You have calculated the absorption spectrum of neon and formed the moment $S(2)$, the sum of oscillator strength times excitation energy squared. It misses the value that the density at the nucleus requires, $\frac{4\pi Z}{3}n(0)$ in atomic units. There are two suspects: the sum stopped at too low an energy, or the response calculation left out exchange and correlation from its kernel, the function that turns a density change into a potential change. A "matched" kernel is the derivative of the same potential that was used for the ground state.

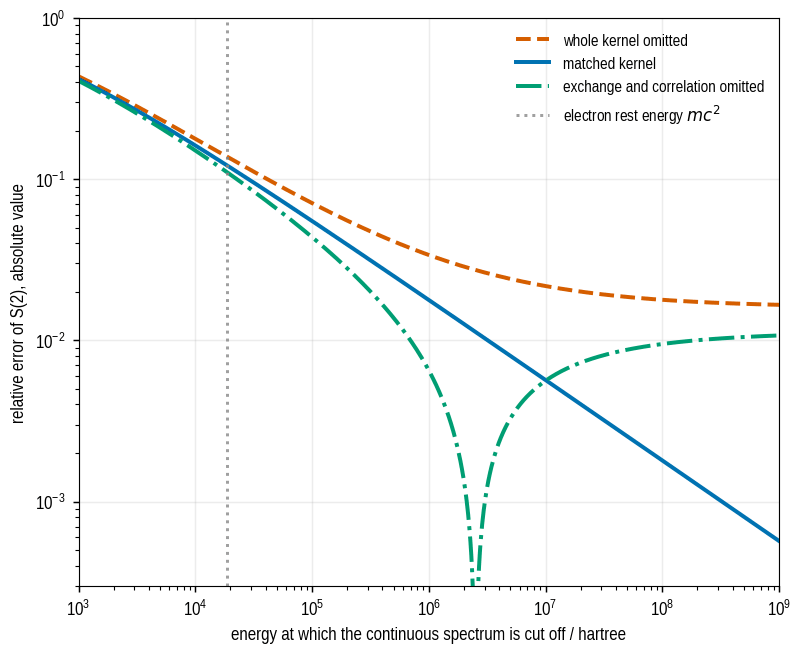

The curves are a model. The kernel errors come from time-dependent density functional calculations on neon in the local density approximation. The missing high-energy tail is that of a one-electron ion with $Z=10$.

Read at four cutoffs, the errors in percent are:

| Cutoff / hartree | Whole kernel omitted | Matched kernel | Exchange and correlation omitted |
|---:|---:|---:|---:|
| $10^5$ | 7.1 | 5.5 | 4.4 |
| $10^6$ | 3.4 | 1.8 | 0.65 |
| $10^8$ | 1.8 | 0.18 | 0.95 |
| $10^9$ | 1.7 | 0.057 | 1.1 |

**What subtraction reveals**

Subtract the matched column from the first column. Every row gives about 1.6, although the orange and blue curves seem to merge on the left and separate on the right. The logarithmic axis hides a constant offset wherever the tail error is large.

For the teal curve, the first two rows give a difference from blue of about 1.1. In the last two rows it is the *sum* that gives about 1.1. The error has therefore changed sign at the dip: left of it $S(2)$ is too low, right of it too high. The dip is a cancellation between two faults, and a calculation stopped there would look excellent.

The blue column also supplies a scaling law. From $10^6$ to $10^8$ hartree the error falls tenfold while the cutoff rises a hundredfold, so the tail shrinks as $1/\sqrt{\text{cutoff}}$.

**A calculation that separates the suspects**

Find the point to the right of the dip where blue and teal cross. Call its cutoff $E$ and its height $h$. Here the size of the error cannot tell you which suspect is guilty, so this is a good place to design the test.

1. Keep the ground state fixed. Sum the spectrum up to $E$, resolving the continuum that far, and record the error *with its sign*.
2. Extend the sum to $4E$. The missing tail should halve.

| Explanation | Error at $E$ | Error at $4E$ |
|---|---:|---:|
| Matched kernel, sum cut short | $-h$ | $-h/2$ |
| Exchange and correlation omitted, sum cut short | $+h$ | $+3h/2$ |

The sign already decides between these two. Every term in $S(2)$ is positive or zero, so stopping early can only make the sum too small.

The second run confirms the verdict. The added spectrum raises both sums by the same $h/2$, which brings the matched result closer to the required value and carries the other further away. To measure the kernel's share, combine the runs so that the tail cancels:

$$\text{kernel error}=2\,\text{error}(4E)-\text{error}(E).$$

This gives $0$ for the matched kernel and $2h$ for the other. Read $h$ from the crossing and double it: you should land on the level towards which the teal curve climbs at the far right. The dip offers another check. There the tail must be twice as large as at the crossing, so the dip should lie at $E/4$.

The model assumes that the kernel error stays constant as the cutoff moves. A third sum, to $16E$, would test this in neon itself: the $4E$ and $16E$ results, combined in the same way, should return the same kernel error.

This has to be a calculation, not a laboratory measurement. The crossing lies far to the right of the dotted line, where a nonrelativistic electron is no longer a description of nature, and the dipole approximation fails at still lower energies. Within the model, though, the test is sharp: it asks whether the error vanishes as the spectrum is completed, or settles at a value that no further spectrum can remove.